# Stress and thickness change of a densifying film held by its substrate

Take a film of porous organosilicate glass on a wafer, and let ultraviolet cure densify it. If the film were free, it would shrink equally in all directions. The wafer holds its in-plane dimensions, so the film can change size only through its thickness, and the prevented in-plane shrinkage appears as stress. For a small free volume strain $q$ and an elastic film,

$$
\Delta\sigma=-\frac{Mq}{3},\qquad 
\frac{\Delta h}{h}=\frac{q}{3}\,\frac{1+\nu}{1-\nu},\qquad 
M=\frac{E}{1-\nu}.
$$

Here $\Delta\sigma$ is the change of in-plane stress, $h$ the thickness before cure, $\Delta h$ its change, $E$ Young's modulus, $\nu$ Poisson's ratio and $M$ the biaxial modulus. Densification has $q<0$. It makes the stress more tensile and the film thinner.

## Conventions and premises

The axes $x$ and $y$ lie in the film plane, and $z$ points along its normal. Tensile stress and extension are positive. All strains are measured from the state just before cure, and the two states are compared at the same temperature, so that thermal strain does not enter.

The film is treated as a homogeneous isotropic solid. Its volume includes the pores, and $E$ and $\nu$ belong to the porous film as a whole. The free volume strain $q$ is the fractional volume change that a piece of film would show if cure left its stress unchanged. If each length of that piece changes by the fraction $g$, then

$$
(1+g)^3=1+q .
$$

To first order in small quantities this gives $g=q/3$.

The premises of the basic result are:

1. The substrate keeps the in-plane dimensions of the film fixed, and the film stays bonded.
2. The top surface carries no added load.
3. The film is laterally uniform, and the region considered is far enough from edges for the fields to depend on depth alone.
4. Strains are small, and the response is linear elastic with $E>0$ and $-1<\nu<1/2$.
5. The elastic constants stay the same during cure. This premise is relaxed in a later section.

Premises 1 and 3 give zero in-plane strain change, $\varepsilon_x=\varepsilon_y=0$. Force balance along the normal makes the change of $\sigma_z$ independent of depth, and the unloaded top surface sets it to zero. From here on, $\sigma_x$, $\sigma_y$ and $\sigma_z$ denote changes of stress. By symmetry $\sigma_x=\sigma_y=\Delta\sigma$. The two unknowns are $\Delta\sigma$ and the thickness strain $\varepsilon_z=\Delta h/h$.

## Route 1: release, shrink and stretch back

This route replaces the cure of the attached film by a sequence of imagined steps with the same end state.

**Step 1: release.** Cut a rectangular patch out of the film and lift it off the substrate. On its cut sides, apply the tractions that the surrounding film exerted before cure. The patch then keeps its original stress and dimensions.

**Step 2: shrink.** Let the patch cure under these unchanged tractions. Its stress does not change, and every length changes by the fraction $q/3$. A densified patch is now too small for its old place.

**Step 3: stretch back.** Add an equal normal stress $s$ on the four sides and leave the top and bottom faces without added load. Hooke's law gives the added elastic strains

$$
\varepsilon^{\rm el}_x=\varepsilon^{\rm el}_y=\frac{s-\nu s}{E}=\frac{s}{M},
\qquad
\varepsilon^{\rm el}_z=-\frac{2\nu s}{E}.
$$

The patch fits its old place when its total in-plane strain is zero:

$$
\frac q3+\frac sM=0
\quad\Longrightarrow\quad
s=-\frac{Mq}{3}.
$$

**Step 4: bond again.** The patch has its original in-plane size, so it can be bonded without further deformation. Neighbouring patches carry the same stress, so their side forces balance. The added stress $s$ is therefore the stress change $\Delta\sigma$ of the attached film.

**Thickness.** The thickness strain is the sum of the free shrinkage and the Poisson contraction caused by stretching back:

$$
\begin{aligned}
\frac{\Delta h}{h}
&=\frac q3-\frac{2\nu s}{E}
=\frac q3+\frac{2\nu}{E}\,\frac{E}{1-\nu}\,\frac q3\\
&=\frac q3\left(1+\frac{2\nu}{1-\nu}\right)
=\frac q3\,\frac{1+\nu}{1-\nu}.
\end{aligned}
$$

For densification and $\nu>0$, both contributions are negative. The attached film then loses a larger fraction of its thickness than a free film would.

## Route 2: reciprocity with two test loads

This route does not follow the shrinkage step by step. It compares the cured film with the same film under simple test loads, and each test load isolates one unknown.

**The reciprocal relation.** Let primes mark a test state in which the film is loaded without any cure. Its strains are purely elastic:

$$
\varepsilon'_i=\frac{(1+\nu)\sigma'_i-\nu(\sigma'_x+\sigma'_y+\sigma'_z)}{E},
\qquad i=x,y,z .
$$

Multiply by the stress changes $\sigma_i$ of the cured film and add the three directions:

$$
\sum_i\sigma_i\varepsilon'_i=
\frac{1}{E}\left[(1+\nu)\sum_i\sigma_i\sigma'_i
-\nu\Big(\sum_i\sigma_i\Big)\Big(\sum_j\sigma'_j\Big)\right].
$$

The right side is unchanged when the two states are exchanged. Hence it also equals the sum of $\sigma'_i$ times the elastic strains of the cured film. Those elastic strains are $\varepsilon_i-q/3$, because the free strain produces no stress by itself. Therefore

$$
\sum_i\sigma_i\varepsilon'_i
=\sum_i\sigma'_i\varepsilon_i-\frac q3\sum_i\sigma'_i .
$$

In the cured film $\varepsilon_x=\varepsilon_y=0$, $\sigma_z=0$ and $\sigma_x=\sigma_y=\Delta\sigma$. The relation becomes

$$
\Delta\sigma\,(\varepsilon'_x+\varepsilon'_y)
=\sigma'_z\,\varepsilon_z-\frac q3(\sigma'_x+\sigma'_y+\sigma'_z).
$$

**Test A: load the surface to find the thickness.** Apply a normal stress $\sigma'_z=p\neq0$ to the film while its in-plane dimensions stay fixed. With $\varepsilon'_x=\varepsilon'_y=0$, Hooke's law requires

$$
\sigma'_x-\nu\sigma'_y-\nu p=0,\qquad \sigma'_x=\sigma'_y
\quad\Longrightarrow\quad
\sigma'_x=\sigma'_y=\frac{\nu p}{1-\nu}.
$$

The left side of the reciprocal relation vanishes, and the unknown stress drops out:

$$
0=p\,\varepsilon_z-\frac q3\,p\left(1+\frac{2\nu}{1-\nu}\right).
$$

Division by $p$ gives

$$
\varepsilon_z=\frac{\Delta h}{h}=\frac q3\,\frac{1+\nu}{1-\nu}.
$$

**Test B: stretch the plane to find the stress.** Now take a free piece of film under equal in-plane stresses $\sigma'_x=\sigma'_y=t\neq0$, with $\sigma'_z=0$. Its in-plane strains are $\varepsilon'_x=\varepsilon'_y=t/M$. This time the unknown thickness strain drops out:

$$
\Delta\sigma\,\frac{2t}{M}=-\frac q3\,2t
\quad\Longrightarrow\quad
\Delta\sigma=-\frac{Mq}{3}.
$$

Both parts of the result are recovered. The thickness change was found without knowing the stress, and the stress was found without knowing the thickness change.

## What each route assumes

Both routes use the five premises listed above. Their agreement checks the algebra and the treatment of the constraint. It does not test the shared premises, such as isotropy or elastic response.

| | Route 1 | Route 2 |
|---|---|---|
| Main principle | Superposition of free shrinkage and elastic stretching | Symmetry of the work products of two elastic states |
| Use of the fixed plane | The stretched patch must fit its old place | The in-plane strains of the cured film are zero |
| Use of the free surface | No load is added to the top and bottom of the patch | The change of normal stress is zero |
| Extra construction | A patch that can be released and bonded again without changing its properties | Two test states with the same elastic constants as the film |
| Order of the results | Stress first, then thickness | Either one first |

In route 1, an error in the stress passes into the thickness. In route 2, the two answers come from separate test loads.

## Worked example

Consider a model film with an assumed Young's modulus of 8 GPa and an assumed Poisson's ratio of 0.25. Before cure it is 200 nm thick and has a tensile stress of 40 MPa. Cure produces a free volume loss of 3 %, which enters the formulas as a negative $q$.

1. The biaxial modulus is 10.7 GPa.
2. The stress change is 107 MPa. It is positive, hence tensile.
3. The final stress is 147 MPa.
4. The thickness strain is −1.67 %, and the thickness changes by −3.33 nm.

The attached film has no in-plane strain, so its actual volume strain equals its thickness strain. This differs from $q$, the volume strain at unchanged stress. Setting $q$ equal to $\Delta h/h$ would therefore underestimate the free densification for every $\nu$ between $-1$ and $1/2$, because

$$
\frac{1+\nu}{3(1-\nu)}<1
\quad\text{when}\quad \nu<\frac12 .
$$

Two limits help to check the formula. At $\nu=0$ there is no Poisson contraction, and the thickness strain is $q/3$. As $\nu$ approaches $1/2$, elastic deformation conserves volume, and the thickness strain approaches $q$.

Step 3 of route 1, stretching the patch back, adds the Poisson contraction that lifts the curve for the attached film above the line for a free film. The plot shows the ratio of $\Delta h/h$ to $q$ against $\nu$; this ratio depends on neither $E$ nor $q$. It rises ever more steeply from 1/3 at $\nu=0$ towards 1 at $\nu=1/2$, and the gap below the upper line is the error made by setting $q$ equal to $\Delta h/h$.

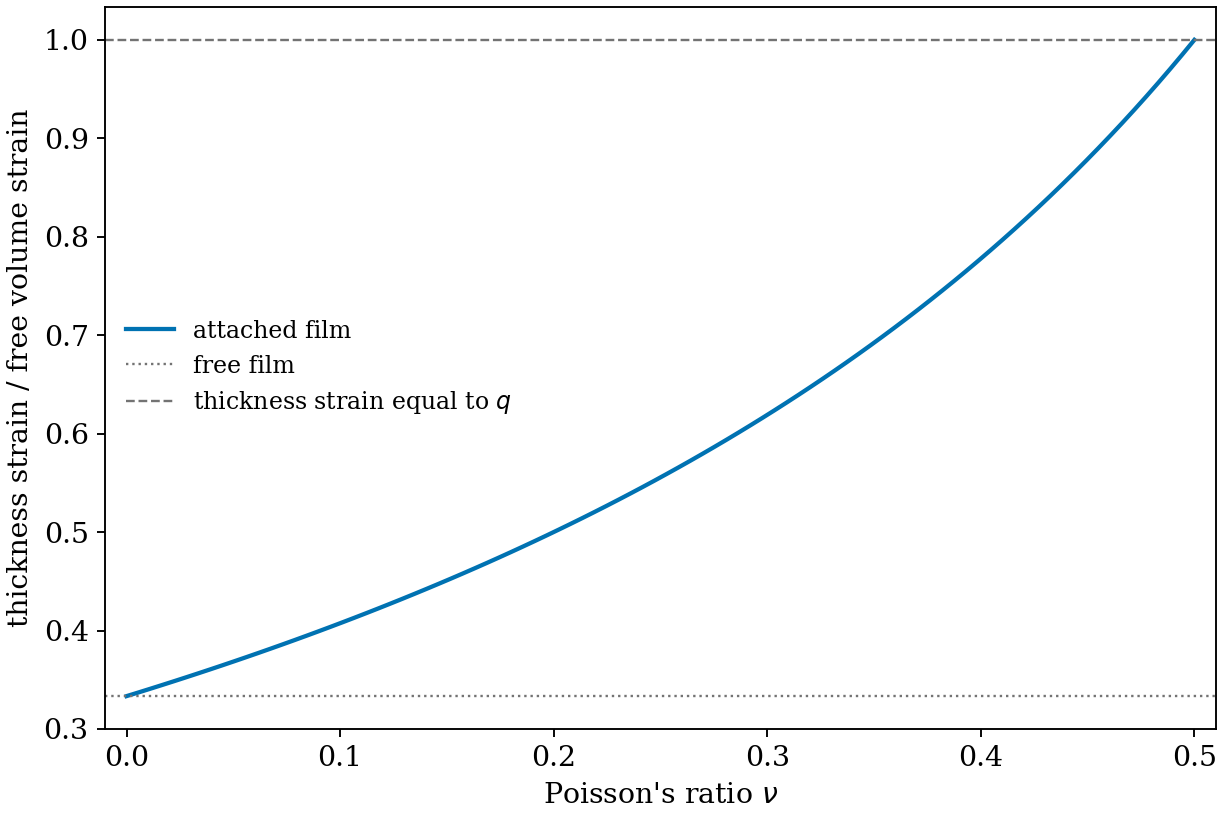

## Reading stress and thickness together

Divide the stress change by the thickness strain. The free volume strain cancels:

$$
\frac{\Delta\sigma}{\Delta h/h}
=-M\,\frac{1-\nu}{1+\nu}
=-\frac{E}{1+\nu}
=-2G,
\qquad G=\frac{E}{2(1+\nu)} .
$$

Here $G$ is the shear modulus. Within the model, a pair of stress and thickness readings gives $G$ without a value for $q$ or $\nu$. Finding $q$ from the thickness does require $\nu$:

$$
q=3\,\frac{1-\nu}{1+\nu}\,\frac{\Delta h}{h}.
$$

**Exercise.** A second model film has the same initial thickness and the same assumed Poisson's ratio as the first. Its thickness falls by 4 nm, and its stress becomes more tensile by 120 MPa. Find its shear modulus and free volume strain.

**Solution.** The thickness strain is −2 %. Dividing the stress change by minus twice this strain gives $G$ = 3 GPa. The second formula gives $q$ = −3.60 %.

## When cure also stiffens the film

Suppose now that $E$ changes during cure while $\nu$ stays constant. A rule is then needed for the stress carried by the changing material. Assume that each small increment of strain acts with the current modulus, and that a change of modulus by itself leaves the existing stress unchanged. Either route applies to each increment:

$$
d\sigma=-\frac{M(q')}{3}\,dq',
\qquad
d\varepsilon_z=\frac{1+\nu}{3(1-\nu)}\,dq' .
$$

The variable $q'$ runs from 0 to the final value $q$. The modulus does not appear in the second equation, so the thickness formula is unchanged. The stress follows from the first equation:

$$
\Delta\sigma=-\frac13\int_0^q M(q')\,dq' .
$$

If $M$ varies linearly with $q'$ from $M_0$ to $M_1$, the integral gives

$$
\Delta\sigma=-\frac q3\,\frac{M_0+M_1}{2}.
$$

Let the film of the worked example start with an assumed Young's modulus of 4 GPa and reach 8 GPa at the end of cure, with the linear variation above. The stress change is then 80 MPa. The constant-modulus formula with the final modulus gave 107 MPa. Under this incremental rule, using the final modulus throughout overestimates the stress change of a film that stiffens.

## When cure varies with depth

Ultraviolet light enters from the top, so consider a model in which $q$ depends on the depth $z'$ below the surface. Return to constant $E$ and $\nu$. At every depth the in-plane strain change and the normal stress change are still zero. Both results therefore hold locally with $q(z')$. Integration over the thickness gives

$$
\Delta h=\frac{1+\nu}{3(1-\nu)}\int_0^h q(z')\,dz',
\qquad
\overline{\Delta\sigma}=-\frac{M\bar q}{3},
\qquad
\bar q=\frac1h\int_0^h q(z')\,dz' .
$$

The bar denotes an average over the thickness. Thickness change and average stress change depend on the profile through its average alone.

For an exponential profile $q(z')=q_s e^{-z'/d}$, with surface value $q_s$ and decay length $d$,

$$
\bar q=q_s\,\frac dh\left(1-e^{-h/d}\right).
$$

Take the elastic constants and thickness of the worked example, an assumed free volume loss of 4 % at the surface and an assumed decay length of 300 nm. The results are:

| Quantity | Value |
|---|---|
| Average free volume strain | −2.92 % |
| Thickness change | −3.24 nm |
| Average stress change | 104 MPa |
| Stress change at the top | 142 MPa |
| Stress change at the bottom | 73.0 MPa |

The average stress hides a gradient: the top of this model film gains more tension than the bottom. To resolve that gradient, the profile $q(z')$ is needed in addition to the thickness change and average stress.